Energy components of Li, Be⁺ and B²⁺ from the derivative with respect to nuclear charge

PROBLEM

Three nonrelativistic electrons move around a fixed point nucleus of charge number Z. Positions are pure numbers, measured in Bohr radii a₀ = 0.05292 nm. The energy unit is the hartree, Eh = 27.211 eV. With a coupling parameter λ on the electron repulsion, the Hamiltonian is

H(Z, λ) = [ −½ Σᵢ ∇ᵢ² − Z Σᵢ 1/rᵢ + λ Σ(i<j) 1/rᵢⱼ ] Eh.   (1)

The expectation values of its three terms, signs included, are T, V_ne and V_ee. Treat Z > 0 and λ as continuous. The ions have λ = 1 and Z = 3 (Li), 4 (Be⁺) and 5 (B²⁺). Consider the lowest ²S state with spin projection ½, and take its energy E(Z, λ) to be a discrete level, nondegenerate within this symmetry.

The normalised 1s and 2s radial functions for unit nuclear charge are

R₁(r) = 2 exp(−r),   R₂(r) = (2 − r) exp(−r/2)/(2√2).

Their kinetic energies are Eh/2 and Eh/8, and their values of ⟨1/r⟩ are 1 and 1/4.

(a) Express T, V_ne and V_ee through E and its derivative with respect to Z.
(b) Expand these energies in 1/Z and find the first two coefficients of E.
(c) As a model, take the determinant 1s²2s built from hydrogenic orbitals of a common, optimised charge ζ. Find its energy and the three components for each ion.
(d) Recover the components for Be⁺ from the three total energies of the model.
(e) Set ζ = Z without optimising. Compare the derivative formula for V_ne with the direct expectation value for Li.

SOLUTION

(a) Scaling and the Euler relation

Substitute ρᵢ = Z rᵢ. Each Laplacian gains a factor Z² and each inverse distance a factor Z, so H(Z, λ) becomes Z² H(1, λ/Z) in the new coordinates. The substitution preserves the symmetry of the states and the order of the levels. Hence

E(Z, λ) = Z² ε(x) Eh,   x = λ/Z,   (2)

where ε is a dimensionless function common to the whole three-electron series. With ε′ = dε/dx, differentiation gives

Z ∂E/∂Z = (2Z² ε − Zλ ε′) Eh,   λ ∂E/∂λ = Zλ ε′ Eh.

Their sum is Euler's relation for a homogeneous function of degree two:

Z ∂E/∂Z + λ ∂E/∂λ = 2E.   (3)

For a normalised eigenstate of a discrete, nondegenerate level, the Hellmann–Feynman theorem gives ∂E/∂p = ⟨∂H/∂p⟩ for a parameter p. The attraction in (1) is proportional to Z and the repulsion to λ, so

V_ne = Z ∂E/∂Z,   V_ee = λ ∂E/∂λ.   (4)

Equation (3) therefore reads V_ne + V_ee = 2E. Combining this with E = T + V_ne + V_ee and setting λ = 1 gives

V_ne = Z dE/dZ,   V_ee = 2E − Z dE/dZ,   T = −E.   (5)

The last equality is the virial theorem. The single curve E(Z) fixes all three components.

(b) The 1/Z expansion

At x = 0 the state is the determinant 1s²2s. The configuration 1s²2p has the same energy but ²P symmetry, so the repulsion does not mix the two. The level is isolated and the repulsion is bounded relative to the kinetic energy. By the Kato–Rellich theorem, ε(x) then has a power series ε₀ + ε₁x + ε₂x² + … near x = 0.

At λ = 1 the term with εₙ in E is proportional to Z²⁻ⁿ. By (5) it enters V_ne with weight 2 − n and V_ee with weight n. For 1/Z inside the radius of convergence,

E/Eh = ε₀Z² + ε₁Z + ε₂ + ε₃/Z + …
V_ne/Eh = 2ε₀Z² + ε₁Z − ε₃/Z + …
V_ee/Eh = ε₁Z + 2ε₂ + 3ε₃/Z + …   (6)

The coefficient ε₀ is the sum of the orbital energies for unit charge:

ε₀ = −1/2 − 1/2 − 1/8 = −9/8.

First-order perturbation theory gives ε₁ as the mean of Σ(i<j) 1/rᵢⱼ in the determinant. There is one 1s–1s pair and there are two 1s–2s pairs. One of the latter has parallel spins and contributes an exchange integral:

ε₁ = J₁₁ + 2J₁₂ − K₁₂.

The angular average of 1/r₁₂ is 1/max(r₁, r₂). A product of s functions RₘRₙ thus produces the potential

Uₘₙ(r) = (1/r) ∫₀^r s² Rₘ(s)Rₙ(s) ds + ∫ᵣ^∞ s Rₘ(s)Rₙ(s) ds.

Inserting the given functions yields

U₁₁(r) = [1 − (1 + r) exp(−2r)]/r,
U₁₂(r) = (2√2/27)(2 + 3r) exp(−3r/2).

A second integration, over r from 0 to ∞, gives

J₁₁ = ∫ r² R₁² U₁₁ dr = 5/8,
J₁₂ = ∫ r² R₂² U₁₁ dr = 17/81,
K₁₂ = ∫ r² R₁R₂ U₁₂ dr = 16/729.

Therefore ε₁ = 5/8 + 34/81 − 16/729 = 1.02281.

(c) The optimised determinant

Replace each Rₙ(r) by ζ^(3/2) Rₙ(ζr). The orbitals stay orthonormal, kinetic energies scale as ζ², and inverse distances scale as ζ. The mean energy is

W(ζ; Z, λ) = [ (9/8)ζ² − (9/4)Zζ + λε₁ζ ] Eh,   (7)

whose three terms are the model's T, V_ne and V_ee. The condition ∂W/∂ζ = 0 gives

ζ = Z − σλ,   σ = 4ε₁/9 = 0.45458.

For Z > σλ this is an admissible minimum, with energy

W_min = −(9/8)(Z − σλ)² Eh = Z² [ −9/8 + ε₁x − (2/9)ε₁²x² ] Eh.   (8)

Equation (8) has the form (2), so it obeys (3). To establish (4) for this trial state, apply the chain rule:

∂W_min/∂Z = ∂W/∂Z + (∂W/∂ζ)(∂ζ/∂Z).

The last term vanishes at the minimum, and the same holds with λ in place of Z. Thus (4) and (5) apply to the model. At λ = 1 they give

V_ne = −(9/4)Z(Z − σ) Eh,
V_ee = ε₁(Z − σ) Eh,
T = (9/8)(Z − σ)² Eh.   (9)

These equal the three terms of (7) evaluated at ζ = Z − σ.

For Li, ζ = 2.54542, and so

E = −(9/8) × (2.54542)² Eh = -7.2891 Eh,
V_ne = −(9/4) × 3 × 2.54542 Eh = -17.1816 Eh,
V_ee = -14.5781 Eh + 17.1816 Eh = 2.6035 Eh.

The model's results for the series are:

Ion | ζ | E/Eh | T/Eh | V_ne/Eh | V_ee/Eh
Li | 2.5454 | -7.2891 | 7.2891 | -17.1816 | 2.6035
Be⁺ | 3.5454 | -14.1413 | 14.1413 | -31.9088 | 3.6263
B²⁺ | 4.5454 | -23.2434 | 23.2434 | -51.1360 | 4.6491

The repulsion rises by ε₁Eh = 27.83 eV from each ion to the next. Its ratio to the magnitude of the attraction is σ/Z, which falls from 0.152 for Li to 0.0909 for B²⁺.

The repulsion, although it grows with Z, falls towards zero on the scale Z²Eh, as the plot of the model's three components (9) at λ = 1 shows, with the three ions marked. On the same scale T rises towards 9/8 and V_ne falls towards −9/4, the values for electrons that do not repel each other.

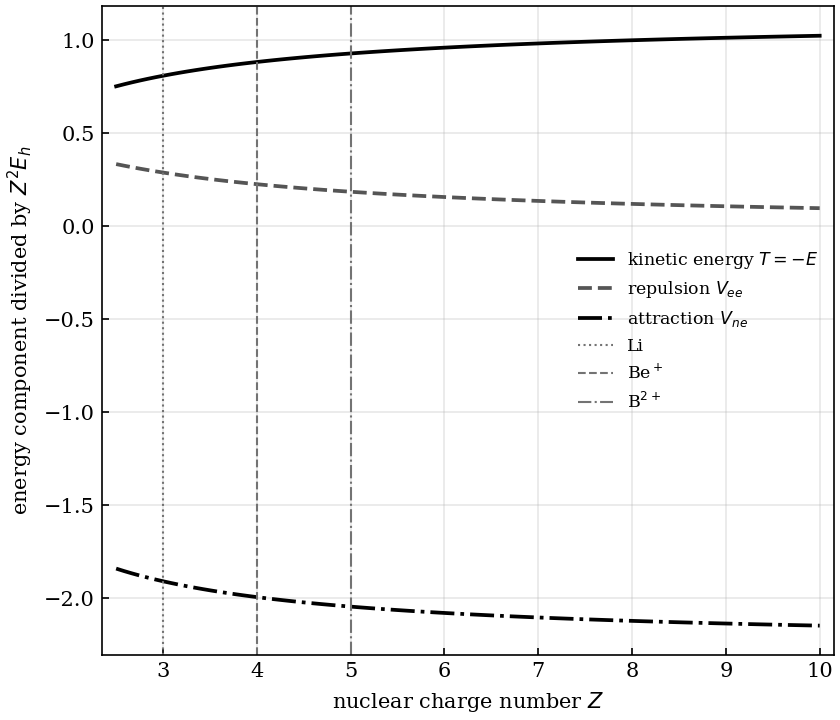

The determinant has ²S symmetry, so by the variational principle each tabulated E is an upper bound on the lowest ²S level of (1). The bracket in (8) likewise bounds ε(x) from above and shares its first two coefficients. Subtracting those two terms, dividing by x² and letting x → 0 gives

ε₂ ≤ −(2/9)ε₁² = −0.2325.

(d) Components from total energies

The model energy is quadratic in Z, so its central difference equals its derivative:

dE/dZ = [E(Z + 1) − E(Z − 1)]/2.

For Be⁺ the neighbours are B²⁺ and Li:

dE/dZ = (-23.24345 Eh + 7.28906 Eh)/2 = -7.97719 Eh.

Equation (5) then gives

V_ne = 4 × (-7.97719 Eh) = -31.9088 Eh = −868.3 eV,
V_ee = -28.2825 Eh + 31.9088 Eh = 3.6263 Eh = 98.68 eV,
T = 14.1413 Eh = 384.8 eV,

in agreement with the table.

If the energy also contains a term ε₃Eh/Z, as in (6), its central difference is −ε₃Eh/(Z² − 1), whereas its derivative is −ε₃Eh/Z². That term causes an error of −ε₃Eh/[Z(Z² − 1)] in V_ne, which is −ε₃Eh/60 for Be⁺, and the opposite error in V_ee.

(e) The determinant without optimisation

With ζ = Z and λ = 1, equation (7) gives the first-order energy

E⁽¹⁾ = [ −(9/8)Z² + ε₁Z ] Eh.

The two routes to the attraction now differ. For Li,

direct expectation value: −(9/4)Z² Eh = -20.2500 Eh,
derivative: Z dE⁽¹⁾/dZ = [ −(9/4)Z² + ε₁Z ] Eh = -17.1816 Eh.

The difference is the chain-rule term that vanished in (c). Here dζ/dZ = 1 and ∂W/∂ζ = ε₁Eh, so this term contributes Zε₁Eh = 3.0684 Eh. The same amount appears as a violation of the virial theorem, T + E⁽¹⁾ = Zε₁Eh.

The derivative of E⁽¹⁾ reproduces the first two terms of V_ne in (6), while the direct expectation value reproduces the first and lacks the second. The derivative also equals the optimised value in the table, because at λ = 1 the energies E⁽¹⁾ and W_min differ by (2/9)ε₁²Eh, which is independent of Z.